## A wrong temperature rise for an encapsulated wire, and its repair

**Beside the premises.** A wire of length $L$ and cross-section $A$ carries a steady current $I$. Its resistivity $\rho$ and thermal conductivity $k$ are constant. The rise $\theta(x)$ above the surroundings is uniform over each section, and the side loses $g\theta$ per length, with constant $g$. Both ends are held at the surrounding temperature. With the heating per length $q=I^2\rho/A$,

$$kA\,\theta''-g\theta+q=0,\qquad \theta(\pm L/2)=0.\tag{1}$$

To model a 20 µm Cu wire in a highly filled compound, assume $\rho=$ 2 × 10⁻⁸ Ω m, $k=$ 400 W/(m K) and $g=$ 2 W/(m K). Take $I=$ 1 A and $L=$ 0.5 mm. All results below are the model's.

**The attempt (wrong).** "The wire is 25 diameters long, so it counts as long. Drop axial conduction:

$$kA\,\theta''\approx0.\tag{2}$$

Then (1) gives the mid-wire rise

$$\theta(0)=\theta_\infty\equiv\frac{q}{g}=\frac{I^2\rho}{Ag},\tag{3}$$

which is 31.8 K."

**The symptom.** Insulate the side by setting $g=0$. Equation (1) then gives $\theta=q(L^2/4-x^2)/(2kA)$, with the peak

$$\theta_{\rm ins}=\frac{qL^2}{8kA},$$

here 15.8 K. The attempt claims that adding a cooling path makes the wire hotter.

**The faulty line.** It is (2). Dividing (1) by $g$ gives $\lambda^2\theta''-\theta+\theta_\infty=0$, where

$$\lambda=\sqrt{kA/g}.$$

The length must therefore be compared with $\lambda$, not with the diameter. Here $\lambda=$ 0.251 mm, so $L/\lambda$ is 1.99.

**The mended derivation.** Keep the derivative. The general solution is

$$\theta=\theta_\infty+C\cosh(x/\lambda)+D\sinh(x/\lambda).$$

With $u=L/(2\lambda)$, the end conditions give $D=0$ and $C=-\theta_\infty/\cosh u$. Hence

$$\boxed{\theta(0)=\frac{I^2\rho}{Ag}\left[1-\operatorname{sech}\frac{L}{2\lambda}\right]}\tag{4}$$

and the rise is 11.2 K. Equation (3) is the limit $u\to\infty$.

**Why the symptom disappears.** Since $\operatorname{sech}t\,\tanh t<t$ for $t>0$,

$$1-\operatorname{sech}u=\int_0^u\operatorname{sech}t\,\tanh t\,dt<\frac{u^2}{2}=\frac{\theta_{\rm ins}}{\theta_\infty}.$$

Thus $\theta(0)<\theta_{\rm ins}$: side cooling lowers the peak.

**Where the heat goes.** The two ends remove $2kA|\theta'(L/2)|=2q\lambda\tanh u$. That is the fraction $(\tanh u)/u$ of the generated power $qL$, here 76%. The attempt sent all of it through the compound.

**The size of the error.** Dividing (3) by (4) gives the relative overestimate

$$\varepsilon=\frac{\theta_\infty}{\theta(0)}-1=\frac{1}{\cosh u-1}.$$

The attempt predicts 31.8 K at every length, against these values:

| $L$ (mm) | $L/\lambda$ | Rise from (4) (K) | $\varepsilon$ (%) |
|---|---|---|---|
| 0.25 | 0.997 | 3.59 | 788 |
| 0.5 | 1.99 | 11.2 | 185 |
| 1 | 3.99 | 23.3 | 36.5 |
| 2 | 7.98 | 30.7 | 3.84 |

**When the shortcut may be used.** The symptom $\theta_\infty>\theta_{\rm ins}$ appears for $L<\sqrt8\,\lambda$. At that boundary $\varepsilon$ is still 85%, so passing this check does not justify (3). Keeping the overestimate below a tolerance $\varepsilon_0$ requires

$$L>2\lambda\operatorname{arcosh}(1+1/\varepsilon_0).$$

For a tolerance of 10%, the wire must be longer than 6.18 $\lambda$, which is 1.55 mm in this model.

The mid-wire rise (4) stays below both of its limits, following $\theta_{\rm ins}$ for short wires and levelling off at $\theta_\infty$ for long ones. The three are plotted against $L$ on logarithmic axes, with $I=$ 1 A and the wire's other parameters fixed, so that $\lambda=$ 0.251 mm. The two limits cross at $L=\sqrt8\,\lambda$, where (4) is still well below either; the attempt's overestimate falls to 10% only at the second marked length.

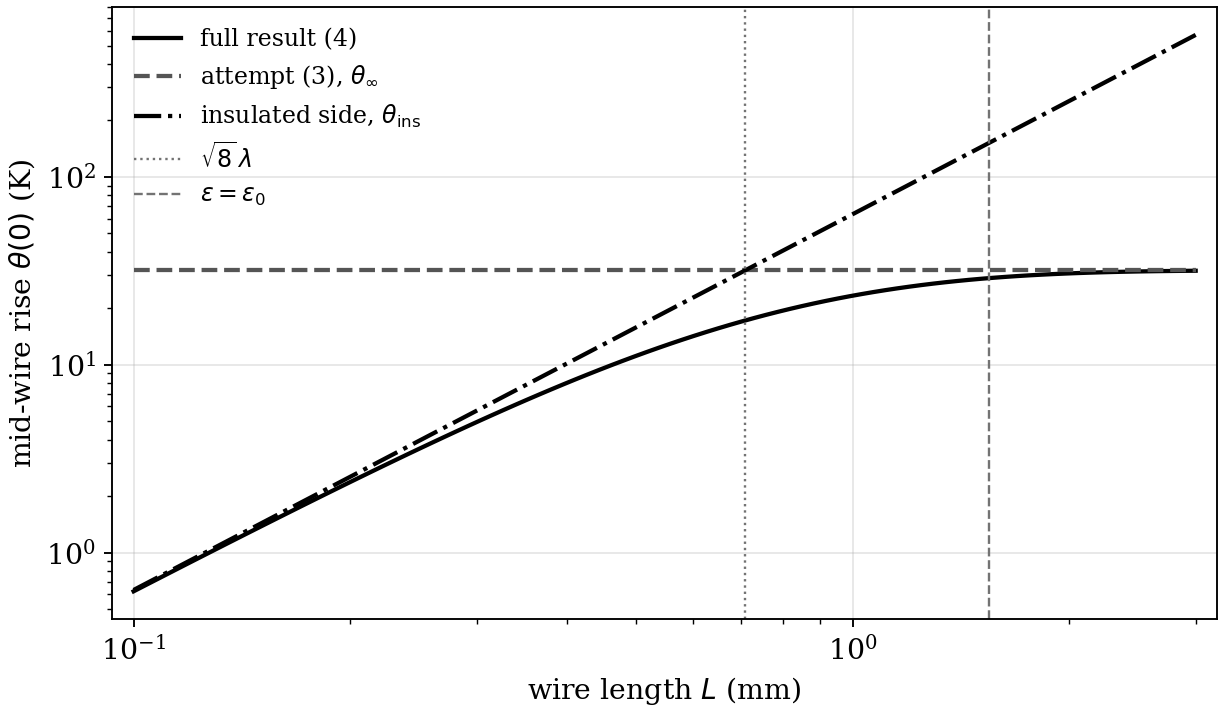

